# Does the surface dipole stretch with the crystal?

Follow one electron out of a crystal. It starts at the conduction edge, deep inside, and must end at rest in the vacuum. The energy it needs is the exit cost $A$. We want to know how $A$ changes when the crystal is stretched along the exit direction, and whether the answer belongs to the crystal or to its surface.

The starting point is a one-dimensional model of unstrained, neutral layers with prescribed Gaussian charges. Its conduction edge is the upper side of the lowest gap for motion along $x$. The three curves differ only in $\nu$, the number of electrons per area moved from the outermost layer to one layer spacing outside it.

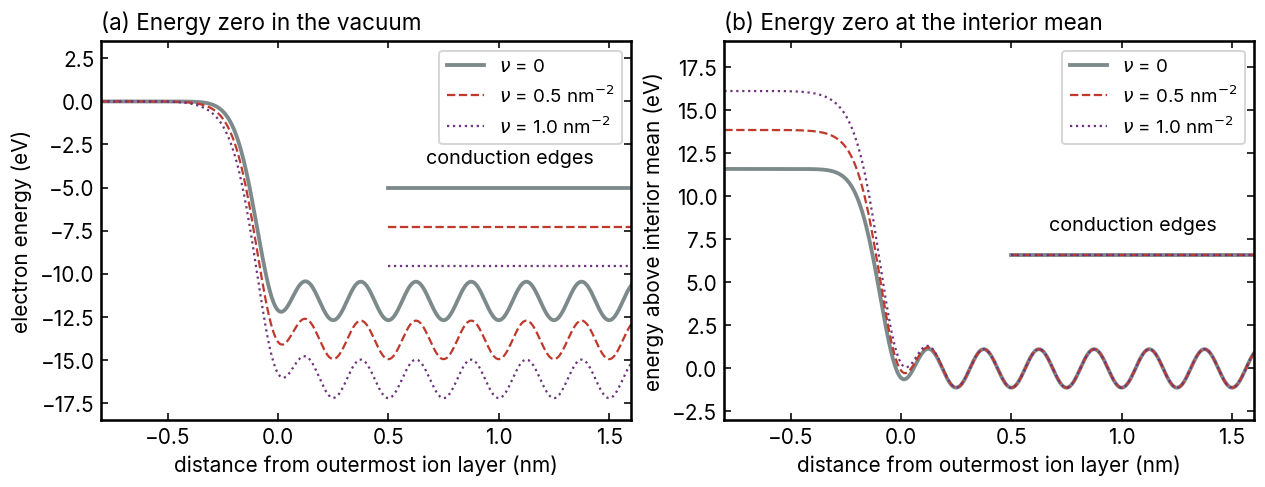

## The journey without strain

Start in panel (b), at the right. The three conduction edges coincide, and so do the wells below them. Nothing here tells the electron which surface lies ahead.

Now move left. The curves first separate clearly in the last well, near $x=0$, where the purple minimum is the highest. They keep separating up the wall and finish on three different plateaus. The exit cost is the height from the shared edge to the plateau, and for purple it is nearly twice that for grey.

The extra height measures a length. From the grey plateau to the purple one the rise is about 4.5 eV. A charge $\nu$ displaced by a distance $d$ raises the wall by $K\nu d$, with $K=e_0^2/\varepsilon_0=18.1$ eV nm ($e_0$ is the elementary charge). For $\nu=1.0$ nm⁻² this gives

$$d\approx\frac{4.5}{18.1\times1.0}\approx0.25\ \text{nm}.$$

Compare that with the distance between neighbouring minima inside the crystal. The arm of the surface dipole is a lattice distance, so strain can stretch it.

## Two predictions for the stretched crystal

Let $e$ be the strain along $x$, with the in-plane spacing fixed. For $\nu=0$ and rigid layer charges, the model gives $dA/de=-2.046$ eV: stretching makes the exit cheaper. The surface can then respond in two simple ways.

- **Fixed charge.** $\nu$ stays constant while the arm grows with the spacing. This adds $4.524\,\nu$ eV to $dA/de$, with $\nu$ in nm⁻².
- **Fixed dipole.** $\nu$ falls as the arm grows, so their product stays constant. This adds nothing.

To first order, a 1% stretch changes the exit cost as follows:

| $\nu$ (nm⁻²) | Fixed charge (meV) | Fixed dipole (meV) |
|---:|---:|---:|
| 0 | −20.5 | −20.5 |
| 0.5 | +2.2 | −20.5 |
| 1.0 | +24.8 | −20.5 |

With fixed charge, the surface decides even the sign. The model cannot choose between the columns, because $\nu$ is put in by hand. The next calculation must let the electrons choose it.

## The calculation

Use self-consistent density-functional slabs of silicon with (111) faces, one terminated by hydrogen and the other by chlorine. Put the same termination on both faces of each slab, so that no field crosses the vacuum.

1. **Prepare the interior.** Calculate bulk silicon at $e=-0.5\%$, 0 and $+0.5\%$ along the surface normal, with the in-plane lattice fixed. Relax the atoms within the cell. Store the conduction edge relative to the mean potential at each strain.

2. **Build the slabs.** Use these bulk positions for the interior and hold them there; a free slab would relax the normal strain away. In the first set, scale the surface heights with the strain too. In a second set, let the terminating atoms and the outermost silicon layer relax.

3. **Check the start of the journey.** Align the interior mean potentials of the two terminations. Their oscillations should coincide, as on the right of panel (b). If they don't, thicken the slabs.

4. **Measure the end.** Let $S(e)$ be the vacuum level above the interior mean for chlorine, minus the same quantity for hydrogen. It corresponds to the separation of two left-hand plateaus in panel (b). The bulk contribution cancels in $S$.

5. **Extract the response.** Calculate

$$r=\frac{S(+0.005)-S(-0.005)}{0.01\,S(0)}.$$

A fixed charge difference on an arm that scales with the crystal gives $r=1$; a fixed dipole difference gives $r=0$. If $S(0)$ were 1 eV, these cases would differ by only 10 meV across the strain interval. Converge each $S$ to 0.1 meV. That fixes the strain derivative of $S$, which is $rS(0)$, to within 0.02 eV whatever the size of $S(0)$; for $S(0)=1$ eV it fixes $r$ to within about 0.02.

For the full exit cost, combine the slab's mean potential with the bulk edge from step 1. Don't use the lowest conduction level of the slab: confinement shifts it, and the shift changes with strain. In a 24-layer slab of the model, this alone puts the strain derivative off by 0.92 eV.

## What the result decides

The product $rS(0)$ is the difference between the two terminations in $dA/de$. If its magnitude is below 0.1 eV, five times the convergence error, they can share one vacuum-referenced deformation potential at that accuracy, although a response common to both surfaces may still be included. If it is larger, each value must be reported with its surface.

The two slab sets then show where to look next. If $r$ changes strongly on relaxation, study the surface bond lengths. If it hardly changes, compare the electron densities at $\pm0.5\%$ to see how charge and arm share the response.